# Trapped charge and the range of $2E_ct$

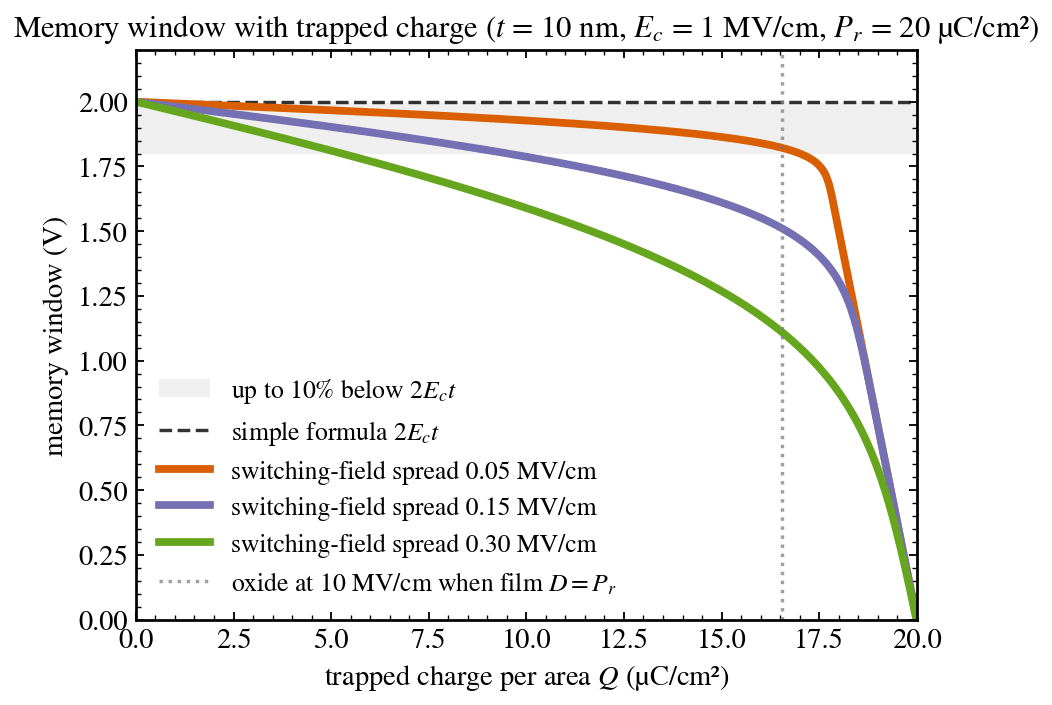

The curves come from a model of a ferroelectric hafnia gate film with a spread of switching fields, driven round its saturated loop. Charge $Q$ of opposite sign is trapped under the film in the two memory states and stays frozen during the read. Here $t$ is the film thickness, $E_c$ the coercive field and $P_r$ the remanent polarization.

Windows are read to about 0.02 V, charges to about 0.3 µC/cm².

| Spread (MV/cm) | Window at $Q=5$ (V) | Window at $Q=10$ (V) | $Q$ on leaving the grey band (µC/cm²) |
|---|---|---|---|
| 0.05 | 1.97 | 1.93 | 17.0 |
| 0.15 | 1.90 | 1.79 | 9.5 |
| 0.30 | 1.81 | 1.59 | 5.3 |

**The range.** $2E_ct$ is good to 10% up to roughly 85%, 48% and 26% of $P_r$, from the narrowest spread to the widest.

**The early loss follows a product.** Subtract the entries from 2.00 V. Doubling $Q$ roughly doubles the loss, and so does doubling the spread from 0.15 to 0.30 MV/cm. Trapped charge moves the film's threshold point away from zero displacement by $Q$. The field shift is $Q$ divided by the loop's slope there, and that slope is nearly inverse to the spread. Hence loss $\propto Q\times$ spread.

**The product rule fails before the band ends.** Scaling from the bottom row, a spread of 0.15 MV/cm should allow $2\times5.3=10.6$ µC/cm², and 0.05 MV/cm should allow $6\times5.3\approx32$ µC/cm², more than $P_r$ itself. The table gives less in both cases, because the loop flattens away from zero displacement. Narrowing the spread therefore buys less tolerance than the initial slopes promise.

**A test at the dotted line.** This much charge brings the oxide down to 10 MV/cm once the film field has returned to zero, though not during the write pulse. Compare its position with the last column: that decides which spreads still allow $2E_ct$ to be used there.